# Appendix A. Saturation bound on the damage energy of Ge ions in germanium

## Problem

Germanium ions are implanted into germanium, and their energy is raised from $E_1$ = 10 MeV to $E_2$ = 40 MeV. Each moving atom gives energy to electrons and, in elastic collisions, to other atoms, which divide their energy in the same two ways. The damage energy $E_{\rm dam}(E)$ is the mean part of the ion energy $E$ that remains in atomic motion after the electronic losses of the ion and of all generations of recoils have been subtracted. The increase of $E_{\rm dam}$ with $E$ is to be bounded without solving for the cascade.

### Conventions

Ion and target atoms have the same atomic number $Z$ and mass $M$. The Bohr radius is $a_0$, the Hartree energy $E_{\rm h}$ and the electron mass $m_e$. The Bohr velocity is $v_0=(E_{\rm h}/m_e)^{1/2}$, and $q^2=E_{\rm h}a_0$ is the squared elementary charge in Gaussian units. Lindhard's screening length and energy unit for like atoms are

$$a=\frac{c_{\rm TF}\,a_0}{\sqrt2\,Z^{1/3}},\qquad c_{\rm TF}=\frac12\left(\frac{3\pi}{4}\right)^{2/3},\qquad E_L=\frac{2Z^2q^2}{a}.\tag{A1}$$

Let $N$ be the number density of the target, $x$ the path length and $s=-N^{-1}\,dE/dx$ a stopping cross-section. The reduced energy, damage energy, path length and stopping are

$$\varepsilon=\frac{E}{E_L},\qquad \nu=\frac{E_{\rm dam}}{E_L},\qquad \rho=\pi a^2Nx,\qquad S=\frac{s}{\pi a^2E_L}.\tag{A2}$$

The subscripts $n$ and $e$ mark the nuclear and electronic parts, so that $-d\varepsilon/d\rho=S_n+S_e$. A prime denotes a derivative with respect to $\varepsilon$.

### Premises

1. The target is homogeneous, its atoms are placed at random, and it is thick enough to stop the ion and all recoils.
2. Collisions are nonrelativistic, the struck atom is at rest, and no binding energy is subtracted from the energy it receives. Energy given to electrons does not return to the atoms. Below some small cut-off energy an atom excites no electrons.
3. Every moving atom slows down continuously at the rate $S_n+S_e$. Along its path it creates recoils at the mean rate set by the elastic cross-section.
4. In the range $\varepsilon_{\min}\le\varepsilon\le\varepsilon_{\max}$, called the high-energy regime below, the stopping laws are
$$S_n=\frac{\ln\varepsilon}{2\varepsilon},\qquad s_e=2\sqrt2\,\pi\,\xi Zq^2a_0\,\frac{v}{v_0}.\tag{A3}$$
The second is the Lindhard–Scharff law for like atoms of speed $v$, with the assumed factor $\xi=Z^{1/6}$. The lower end of the regime is assumed to be $\varepsilon_{\min}$ = 30, and the upper end is assumed to lie at $v=Z^{2/3}v_0$. Below $\varepsilon_{\min}$ the stopping laws are left unspecified.
5. The mean number of displacements per ion follows the Norgett–Robinson–Torrens rule $N_d=\kappa E_{\rm dam}/(2E_d)$, which applies for $E_{\rm dam}>2E_d/\kappa$. Here $E_d$ is the displacement threshold and $\kappa$ the displacement efficiency. The counts of different ions add independently.

All numerical results belong to the model defined by these premises and by the following data.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Atomic number | $Z$ | 32 | given |
| Atomic mass | $M$ | 72.63 amu | given |
| Fluence at $E_1$ | $\Phi_1$ | 10¹³ cm⁻² | given |
| Tolerance on the damage energy | $\Delta$ | 0.2 MeV | given |
| Damage energy at $E_1$ | $E_{\rm dam}(E_1)$ | 1.2 MeV | assumed |
| Displacement threshold | $E_d$ | 20 eV | assumed |
| Displacement efficiency | $\kappa$ | 0.8 | assumed |

### Questions

(a) Show that $S_e=k\varepsilon^{1/2}$, find $E_L$ and $k$, and verify that $E_1$ and $E_2$ lie in the high-energy regime.

(b) Derive an upper bound on the damage energy gained when the ion energy is raised from $\varepsilon$ to any higher value in the regime.

(c) Evaluate the bound at 10, 20, 30 and 40 MeV, and bound the gain between $E_1$ and $E_2$.

(d) Find the energy $E_*$ above which the bound guarantees that the damage energy is within $\Delta$ of its value at $E_2$.

(e) Bound the number of displacements per ion at $E_2$, and the fluence at $E_2$ that gives the same number of displacements per unit area as $\Phi_1$ at $E_1$.

(f) Examine how much each inequality in the derivation gives away, using a truncated Rutherford cross-section where the recoil spectrum is needed.

(g) Show that the bound also holds for collisions with finite energy steps, provided that $\nu$ does not decrease with energy.

## Solution

### (a) Reduced units

With $c_{\rm TF}$ = 0.8853, $a_0$ = 0.05292 nm and $q^2$ = 1.440 eV nm, Eq. (A1) gives

$a$ = 0.8853 × 0.05292 nm / 4.490 = 0.01043 nm,

$E_L$ = 2 × 1024 × 1.440 eV nm / (0.01043 nm) = 282.6 keV.

The unit of stopping cross-section is $\pi a^2E_L$ = 96.7 eV nm².

The speed of an atom of reduced energy $\varepsilon$ is $v=(2E_L\varepsilon/M)^{1/2}$. Inserting it in Eq. (A3) and dividing by $\pi a^2E_L$ gives $S_e=k\varepsilon^{1/2}$, with

$$k=\frac{4\xi Zq^2a_0}{a^2v_0\,(ME_L)^{1/2}}=2\sqrt2\,\xi\left(\frac{a_0}{a}\right)^{3/2}\left(\frac{m_e}{M}\right)^{1/2}.\tag{A4}$$

The second form follows from $q^2=E_{\rm h}a_0$, $v_0=(E_{\rm h}/m_e)^{1/2}$ and $E_L=2Z^2E_{\rm h}a_0/a$, and it shows that $k$ is a pure number. With $\xi$ = 1.782, $a_0/a$ = 5.071 and $m_e/M$ = 7.553 × 10⁻⁶, its value is $k$ = 0.1582.

The two ion energies become

$\varepsilon_1$ = 10 MeV / (0.2826 MeV) = 35.38,

$\varepsilon_2$ = 40 MeV / (0.2826 MeV) = 141.5.

The regime begins at $E_L\varepsilon_{\min}$ = 8.48 MeV. It ends at $E_{\max}=\tfrac12MZ^{4/3}v_0^2$ = 183 MeV, or $\varepsilon_{\max}$ = 648. Both $E_1$ and $E_2$ lie between these limits.

### (b) Derivation of the bound

Let $w(\varepsilon,\tau)\,d\tau\,d\rho$ be the mean number of recoils with reduced energy between $\tau$ and $\tau+d\tau$ that an atom of energy $\varepsilon$ creates in the path element $d\rho$. For equal masses the largest transfer is $\tau=\varepsilon$. The nuclear stopping is the first moment of this non-negative spectrum:

$$S_n(\varepsilon)=\int_0^\varepsilon \tau\,w(\varepsilon,\tau)\,d\tau.\tag{A5}$$

Ion and recoils are atoms of one kind, so a single function $\nu$ describes both. Over $d\rho$ the energy of the ion falls by $(S_n+S_e)\,d\rho$. Its damage energy is that of the slowed ion plus that of the recoils created on the way:

$$\nu(\varepsilon)=\nu\big(\varepsilon-(S_n+S_e)\,d\rho\big)+d\rho\int_0^\varepsilon w(\varepsilon,\tau)\,\nu(\tau)\,d\tau .$$

The terms of first order in $d\rho$ give

$$(S_n+S_e)\,\nu'(\varepsilon)=\int_0^\varepsilon w(\varepsilon,\tau)\,\nu(\tau)\,d\tau.\tag{A6}$$

The damage energy of a recoil is a part of its kinetic energy, so $0\le\nu(\tau)\le\tau$. The lower limit makes the right side of Eq. (A6) non-negative. Since $\nu(\varepsilon)=\varepsilon$ below the cut-off of premise 2, $\nu$ is a non-decreasing function at all energies. The upper limit, together with Eq. (A5), makes the right side at most $S_n$. Hence

$$0\le\nu'(\varepsilon)\le\frac{S_n}{S_n+S_e}\le\frac{S_n}{S_e}\equiv r(\varepsilon).\tag{A7}$$

In the high-energy regime the ratio of the stopping powers is

$$r(\varepsilon)=\frac{\ln\varepsilon}{2k\,\varepsilon^{3/2}}.\tag{A8}$$

An integration by parts gives, up to a constant,

$$\int\frac{\ln\varepsilon}{\varepsilon^{3/2}}\,d\varepsilon=-\frac{2\ln\varepsilon}{\varepsilon^{1/2}}+2\int\frac{d\varepsilon}{\varepsilon^{3/2}}=-\frac{2(\ln\varepsilon+2)}{\varepsilon^{1/2}} .$$

Therefore $r=-B'$, where

$$B(\varepsilon)=\frac{\ln\varepsilon+2}{k\,\varepsilon^{1/2}}.\tag{A9}$$

Now integrate Eq. (A7) from $\varepsilon$ to a higher energy $\varepsilon_f$, both in the regime. Because $B(\varepsilon_f)$ is positive,

$$\boxed{\,0\le\nu(\varepsilon_f)-\nu(\varepsilon)\le B(\varepsilon)-B(\varepsilon_f)<\frac{\ln\varepsilon+2}{k\,\varepsilon^{1/2}}\,}\tag{A10}$$

The last member is the saturation bound. It does not contain $\varepsilon_f$, so one number limits the gain for every higher energy in the regime. The difference $B(\varepsilon)-B(\varepsilon_f)$ is the tighter bound to use when the final energy is specified. In laboratory units, with $E_f=E_L\varepsilon_f$, the saturation bound reads

$$E_{\rm dam}(E_f)-E_{\rm dam}(E)<\frac{E_L}{k}\left(\frac{E_L}{E}\right)^{1/2}\left[\ln\frac{E}{E_L}+2\right].\tag{A11}$$

Equations (A10) and (A11) rest on premises 1 to 4 and on $\varepsilon_{\min}\le\varepsilon<\varepsilon_f\le\varepsilon_{\max}$. The recoil spectrum enters through its first moment, and the fate of slow recoils enters through $0\le\nu(\tau)\le\tau$. The bound therefore holds whatever the stopping laws are below $\varepsilon_{\min}$.

If the laws (A3) are postulated for arbitrarily high energy, $\nu$ is non-decreasing and bounded above, so it tends to a finite limit $\nu_\infty$. The distance from that limit satisfies $0\le\nu_\infty-\nu(\varepsilon)\le B(\varepsilon)$, and $B$ tends to zero as $\varepsilon\to\infty$. This is the sense in which the damage energy of the model saturates.

### (c) Values for germanium

At the two ends of the interval, Eq. (A9) gives

$B(\varepsilon_1)$ = (3.566 + 2) / (0.1582 × 5.948) = 5.916,

$B(\varepsilon_2)$ = (4.953 + 2) / (0.1582 × 11.90) = 3.695.

Multiplication by $E_L$ restores the energy unit, and multiplication of $S_n$ and $S_e$ by $\pi a^2E_L$ gives the stopping cross-sections.

| $E$ (MeV) | $\varepsilon$ | $s_n$ (eV nm²) | $s_e$ (eV nm²) | $r$ (%) | $B$ | $E_LB$ (MeV) |
|---|---|---|---|---|---|---|
| 10 | 35.38 | 4.87 | 91.0 | 5.36 | 5.916 | 1.672 |
| 20 | 70.77 | 2.91 | 129 | 2.26 | 4.704 | 1.329 |
| 30 | 106.1 | 2.12 | 158 | 1.35 | 4.090 | 1.156 |
| 40 | 141.5 | 1.69 | 182 | 0.930 | 3.695 | 1.044 |

By Eq. (A7), the column $r$ is an upper limit on the fraction of a small energy increment that becomes damage energy. The last column is the saturation bound: **no increase of the ion energy from 10 MeV within the regime adds more than 1.67 MeV of damage energy.** Inserting the end of the regime, $\varepsilon_f=\varepsilon_{\max}$, in Eq. (A10) tightens this figure to 1.08 MeV.

For the step from $E_1$ to $E_2$, write $G=E_{\rm dam}(E_2)-E_{\rm dam}(E_1)$ for the gain. Its bound is

$G\le G_{\max}=E_L[B(\varepsilon_1)-B(\varepsilon_2)]$ = 282.6 keV × 2.221 = **628 keV**.

Of the added 30 MeV, at most 2.09 % becomes damage energy, and at least 97.9 % goes to electrons. The three equal steps between the rows of the table contribute at most 342, 174 and 112 keV, each less than the one before. None of these figures depends on the density $N$ or on the assumed values of $E_{\rm dam}(E_1)$, $E_d$ and $\kappa$.

### (d) Energy at which the tolerance is met

By Eq. (A10), $E_{\rm dam}(E_2)-E_{\rm dam}(E)\le\Delta$ is guaranteed when $B(\varepsilon)\le b$, where

$b=B(\varepsilon_2)+\Delta/E_L$ = 3.695 + 0.2 MeV / (0.2826 MeV) = 4.402.

The function $B$ decreases for $\varepsilon>1$, since $B'=-r<0$ there. As $B(\varepsilon_2)<b<B(\varepsilon_1)$, the equation $B(\varepsilon_*)=b$ has one root between $\varepsilon_1$ and $\varepsilon_2$. Put $u=1+\tfrac12\ln\varepsilon_*$, so that $\varepsilon_*^{1/2}=\exp(u-1)$ and $B(\varepsilon_*)=(2u/k)\exp(1-u)$. The condition becomes

$$u\exp(-u)=\frac{kb}{2}\exp(-1),\qquad \varepsilon_*=\left(\frac{2u}{kb}\right)^2.\tag{A12}$$

The required solution has $u>1$, because $\varepsilon_*>1$. The right side of the first equation is 0.1281, and its root on this branch is $u$ = 3.226. Hence $\varepsilon_*$ = 85.9 and

$E_*=E_L\varepsilon_*$ = **24.3 MeV**.

At every energy from $E_*$ to $E_2$ the damage energy lies within 0.2 MeV of its value at $E_2$. The condition $E_*\le E\le E_2$ is sufficient; since it comes from an upper bound, it does not exclude that the tolerance is also met at lower energies.

### (e) Displacements and equivalent fluence

With the assumed $E_{\rm dam}(E_1)$ = 1.2 MeV, part (c) confines $E_{\rm dam}(E_2)$ to the interval from 1.2 MeV to 1.83 MeV. The damage fraction $E_{\rm dam}/E$ thus falls from 12 % at $E_1$ to a value between 3 % and 4.57 % at $E_2$.

These damage energies exceed $2E_d/\kappa$ = 50 eV, so premise 5 applies. At $E_1$ it gives

$N_d(E_1)$ = 0.8 × 1.20 × 10⁶ eV / (2 × 20 eV) = 24000.

The rule is linear in the damage energy, so the bound carries over to the count:

$N_d(E_2)-N_d(E_1)\le\kappa G_{\max}/(2E_d)$ = 0.8 × 6.28 × 10⁵ eV / (2 × 20 eV) = 1.26 × 10⁴.

Multiplying the ion energy by 4 therefore multiplies the number of displacements per ion by a factor between 1 and 1.52, and $N_d(E_2)$ is at most **3.66 × 10⁴**.

The number of displacements per unit area, summed over depth, is $\Phi N_d$. At $E_1$ it equals 2.40 × 10¹⁷ cm⁻². The fluence $\Phi_2$ that gives the same number at $E_2$ satisfies $\Phi_2E_{\rm dam}(E_2)=\Phi_1E_{\rm dam}(E_1)$, in which $\kappa$ and $E_d$ have cancelled. It follows that

$$\frac{\Phi_1}{1+G_{\max}/E_{\rm dam}(E_1)}\le\Phi_2\le\Phi_1.\tag{A13}$$

The equivalent fluence lies **between 6.57 × 10¹² cm⁻² and 10¹³ cm⁻²**. The fluence that keeps the implanted energy per unit area unchanged, $\Phi_1E_1/E_2$ = 2.50 × 10¹² cm⁻², lies below this interval. It produces at most 38.1 % of the required displacements.

### (f) What the two inequalities give away

Equation (A7) contains two steps. One replaces $\nu(\tau)$ by $\tau$, and the other removes $S_n$ from the denominator.

**Removal of $S_n$ from the denominator.** Without this step the bound on the reduced gain would be

$$Q=\int_{\varepsilon_1}^{\varepsilon_2}\frac{S_n}{S_n+S_e}\,d\varepsilon=\int_{\varepsilon_1}^{\varepsilon_2}\frac{r}{1+r}\,d\varepsilon,\tag{A14}$$

which is the energy that the ion hands to its primary recoils while slowing from $\varepsilon_2$ to $\varepsilon_1$. The derivative $r'=(2-3\ln\varepsilon)/(4k\varepsilon^{5/2})$ is negative for $\ln\varepsilon>2/3$, and so throughout the regime. Thus $0<r\le r(\varepsilon_1)$ on the interval, and

$$\frac{G_{\max}}{1+r(\varepsilon_1)}\le E_LQ\le G_{\max}.\tag{A15}$$

The lower limit is 596 keV and the upper limit is 628 keV. Numerical integration of Eq. (A14) gives $E_LQ$ = 611 keV, which is 2.6 % below $G_{\max}$.

**Replacement of $\nu(\tau)$ by $\tau$.** This step ignores the electronic losses of the recoils, and its effect depends on the spectrum $w$. For equal masses the Rutherford cross-section for an energy transfer $T$ is $d\sigma/dT=\pi Z^4q^4/(ET^2)$. With $\tau=T/E_L$, the reduced spectrum is $w=(E_L/\pi a^2)\,d\sigma/dT$. Assume that in the high-energy regime screening removes all transfers below $\tau=1/\varepsilon$:

$$w(\varepsilon,\tau)=\frac{1}{4\varepsilon\tau^2},\qquad \frac1\varepsilon\le\tau\le\varepsilon.\tag{A16}$$

Its first moment is $\ln(\varepsilon^2)/(4\varepsilon)=\ln\varepsilon/(2\varepsilon)$, so this spectrum reproduces the nuclear stopping of Eq. (A3).

No recoil has an energy above $\varepsilon_2$, and $\nu$ is non-decreasing. By part (e), the damage energy of every recoil is therefore at most

$\nu_c=[E_{\rm dam}(E_1)+G_{\max}]/E_L$ = 6.47.

The inequality $\nu(\tau)\le\tau$ can now be replaced by $\nu(\tau)\le\min(\tau,\nu_c)$. Since $1/\varepsilon_1<\nu_c<\varepsilon_1$, the value $\nu_c$ lies inside the range of transfers for each $\varepsilon$ from $\varepsilon_1$ to $\varepsilon_2$. Splitting the integral there gives

$$\int w\,\nu\,d\tau\le\frac{1}{4\varepsilon}\left[\int_{1/\varepsilon}^{\nu_c}\frac{d\tau}{\tau}+\nu_c\int_{\nu_c}^{\varepsilon}\frac{d\tau}{\tau^2}\right]=\frac{\ln(\nu_c\varepsilon)+1-\nu_c/\varepsilon}{4\varepsilon}.$$

By Eq. (A6), this expression divided by $S_e=k\varepsilon^{1/2}$ is an upper bound on $\nu'$. Integration from $\varepsilon_1$ to $\varepsilon_2$ yields

$$G\le E_L\,[C(\varepsilon_1)-C(\varepsilon_2)],\qquad C(\varepsilon)=\frac{\ln(\nu_c\varepsilon)+3-\nu_c/(3\varepsilon)}{2k\,\varepsilon^{1/2}}.\tag{A17}$$

The numbers are

$G\le$ 282.6 keV × (4.449 − 2.605) = 521 keV,

which is 17 % below $G_{\max}$. Of the 611 keV handed to primary recoils between $E_2$ and $E_1$, at least 90 keV must therefore pass to electrons in the later cascade. This sharper result depends on the assumed spectrum (A16) and on the assumed $E_{\rm dam}(E_1)$, neither of which enters Eq. (A10).

All three bounds on the gain flatten as the final energy $E_f$ rises, and at the end of the regime they are still well below the saturation bound of 1.67 MeV. The curves show Eqs. (A10), (A14) and (A17) for the fixed initial energy $E_1$ = 10 MeV, with $E_f$ in place of $E_2$ and with $\nu_c$ recomputed at each $E_f$ from the assumed $E_{\rm dam}(E_1)$ = 1.2 MeV. Keeping $S_n$ in the denominator barely lowers the bound, whereas capping the damage energy of each recoil at $\nu_c$ lowers it visibly.

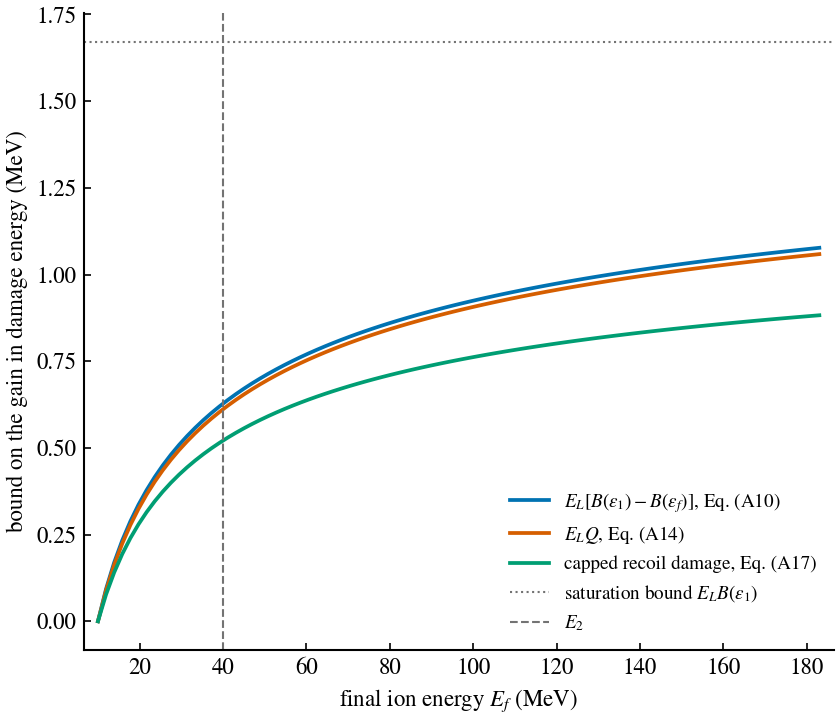

### (g) Finite energy steps

Replace premise 3 by the following: the electronic loss stays continuous, each elastic collision removes a finite energy $\tau$ from the moving atom, and $\nu$ is taken to be non-decreasing.

In a path element $d\rho$ the atom loses $S_e\,d\rho$ to electrons, which lowers the damage energy still to come by $S_e\nu'\,d\rho$. With probability $w\,d\tau\,d\rho$ it also collides. The collision replaces one atom of energy $\varepsilon$ by two atoms of energies $\varepsilon-\tau$ and $\tau$, and changes the damage energy to come by $\nu(\varepsilon-\tau)+\nu(\tau)-\nu(\varepsilon)$. The mean over all outcomes must equal the initial value $\nu(\varepsilon)$, so the two changes cancel on average. This gives Lindhard's balance equation for like atoms:

$$S_e\,\nu'(\varepsilon)=\int_0^\varepsilon w(\varepsilon,\tau)\,\big[\nu(\varepsilon-\tau)+\nu(\tau)-\nu(\varepsilon)\big]\,d\tau.\tag{A18}$$

For non-decreasing $\nu$ one has $\nu(\varepsilon-\tau)\le\nu(\varepsilon)$, so the bracket is at most $\nu(\tau)$, which is at most $\tau$. Equation (A5) then gives $S_e\nu'\le S_n$, that is, $\nu'\le r$. Integration leads again to Eq. (A10), and the results of parts (c) to (e) hold unchanged: the gain from 10 to 40 MeV is at most 628 keV, and the gain from 10 MeV to any higher energy in the regime is less than 1.67 MeV.